## Where the low-frequency capacitance minimum sits

**Premises.** The p-type semiconductor is thick, uniformly doped, fully ionized and obeys Boltzmann statistics. Electrons follow the AC signal, and no interface or oxide charge responds to it. The surface potential $\psi_s$ is measured from flat band, positive for downward bending, and $u=q\psi_s/kT$.

### Dimensional analysis

Let $p_0,n_0$ be the bulk carrier densities, with $p_0n_0=n_i^2$ and $p_0-n_0=N_A$. Define
$$\Lambda=\ln\frac{p_0}{n_0}=2\,\mathrm{asinh}\frac{N_A}{2n_i},\qquad \delta=e^{-\Lambda},\qquad L_D=\sqrt{\frac{\varepsilon_s kT}{q^2p_0}}.$$
With depth in units of $L_D$, Poisson's equation is $u''=G'(u)$, where
$$G=e^{-u}+u-1+\delta(e^u-u-1).$$
Its first integral gives the surface charge, whose derivative for $u>0$ is
$$C_s=\frac{\varepsilon_s}{L_D}\frac{G'}{\sqrt{2G}}.$$
The minimum position $u_m$ therefore depends on $\Lambda$ alone; $\varepsilon_s$ drops out.

For $u>0$ the slope of $C_s$ has the sign of $D=2GG''-G'^2$. Since $D(0)=0$ and $D'=2GG'''$, $D$ falls until $u=\Lambda/2$, then rises. At $u=\Lambda$,
$$D=2(1-\delta)[\Lambda(1+\delta)-2(1-\delta)]>0,$$
because $\Lambda/2>\tanh(\Lambda/2)$. Hence $\Lambda/2<u_m<\Lambda$: the minimum lies between $\phi_F$ and $2\phi_F$, where $2\phi_F=\Lambda kT/q$.

### Doping limits

**Light doping, $N_A\ll n_i$.** Here $\Lambda\approx N_A/n_i$, $G\approx u^2$ and $G'''\approx2u-\Lambda$. Integrating $D'$ gives $D\approx u^4-\tfrac23\Lambda u^3$, so
$$u_m\approx\tfrac23\Lambda.$$

**Heavy doping, $N_A\gg n_i$.** Here $\Lambda\approx2\ln(N_A/n_i)$. Drop $e^{-u}$, $\delta$ and $\delta u$, which vanish as $\Lambda$ grows because $\Lambda/2<u_m<\Lambda$. With $y=\delta e^u$, $D=0$ becomes
$$y^2+2(u-2)y-1=0\;\Rightarrow\; u+\mathrm{asinh}(u-2)=\Lambda.$$
For $u\gg2$ this is $u\approx\Lambda-\ln[2(u-2)]$. Solving by iteration, with $\ell=\Lambda-2$,
$$u_m\approx\Lambda-\ln(2\ell)+\frac{\ln(2\ell)}{\ell}.$$

**Crossover.** The leading forms $\tfrac23\Lambda$ and $\Lambda-\ln(2\ell)$ intersect at $\Lambda=$ 3.74 and 6.76, or $N_A/n_i=$ 6.33 and 29.3. The interval between these points serves here as the definition of the crossover.

What fraction of $2\phi_F$ does the surface potential at the minimum reach as the doping rises? The plot shows this fraction, $u_m/\Lambda$, from the full condition $D=0$ and from the two leading forms; it depends only on $N_A/n_i$, so no other parameter has to be fixed. The full solution starts close to 2/3, runs above both leading forms throughout the crossover, and then climbs slowly as the heavy-doping form closes in on it from below.

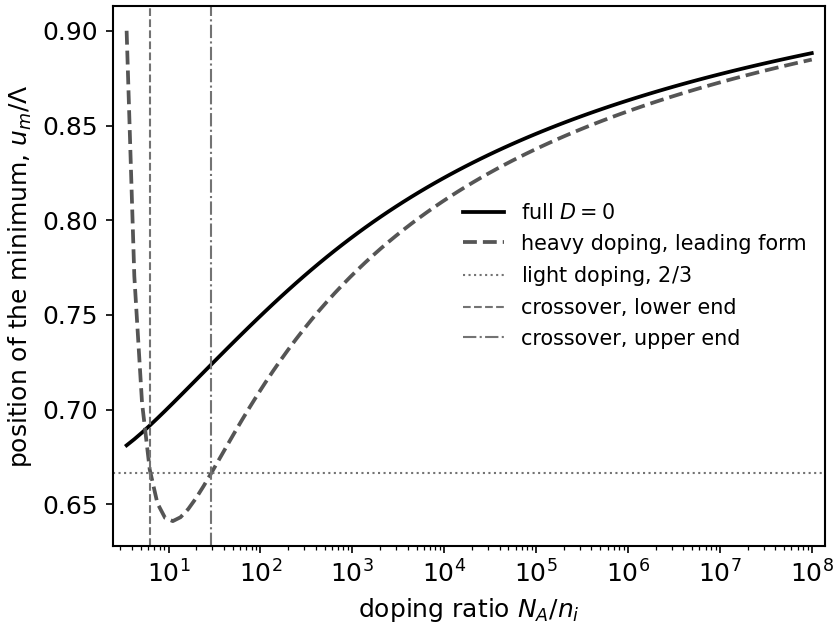

### Oxide-thickness limits

The series law $1/C_G=1/C_{ox}+1/C_s$ makes $C_G$ increase with $C_s$, so EOT leaves $u_m$ unchanged. At the minimum, $D=0$ gives $C_{s,\min}=(\varepsilon_s/L_D)\sqrt{G''}$. With $t$ the EOT and $\varepsilon_r$ the permittivity of its reference oxide, $C_{ox}=\varepsilon_r/t$ and the crossover thickness is
$$t^*=\frac{\varepsilon_r}{C_{s,\min}}\approx\frac{\varepsilon_r}{\varepsilon_s}L_D\sqrt{2(u_m-2)}\quad(\text{heavy doping}).$$

- Thin, $t\ll t^*$: $C_{G,\min}\approx C_{s,\min}(1-t/t^*)$.
- Thick, $t\gg t^*$: $C_{G,\min}\approx C_{ox}(1-t^*/t)$.

### Numbers for p-Si

Take $N_A=$ 10¹⁸ cm⁻³, $T=$ 300 K, an EOT of 1 nm, and a relative permittivity of 11.7 (compiled value, Ioffe Institute). The model assumes $n_i=$ 10¹⁰ cm⁻³ and a reference-oxide relative permittivity of 3.9.

| Condition | $u$ | $\psi_s$ (V) |
|---|---|---|
| Full $D=0$ | 32.72 | 0.846 |
| Quadratic in $y$ | 32.72 | 0.846 |
| Explicit heavy-doping form | 32.72 | 0.846 |
| $2\phi_F$ | 36.84 | 0.952 |

The model's minimum lies 0.106 V below $2\phi_F$. Differentiating the asinh equation at fixed $T$ and $n_i$ gives
$$\frac{d\psi_s}{d\log_{10}N_A}=\frac{kT}{q}\,\frac{2\ln10}{1+[1+(u_m-2)^2]^{-1/2}},$$
or 0.115 V per decade of doping.

The crossover EOT is 10.7 nm, so this stack is on the thin side: $C_{G,\min}/C_{s,\min}=1/(1+t/t^*)=$ 0.914.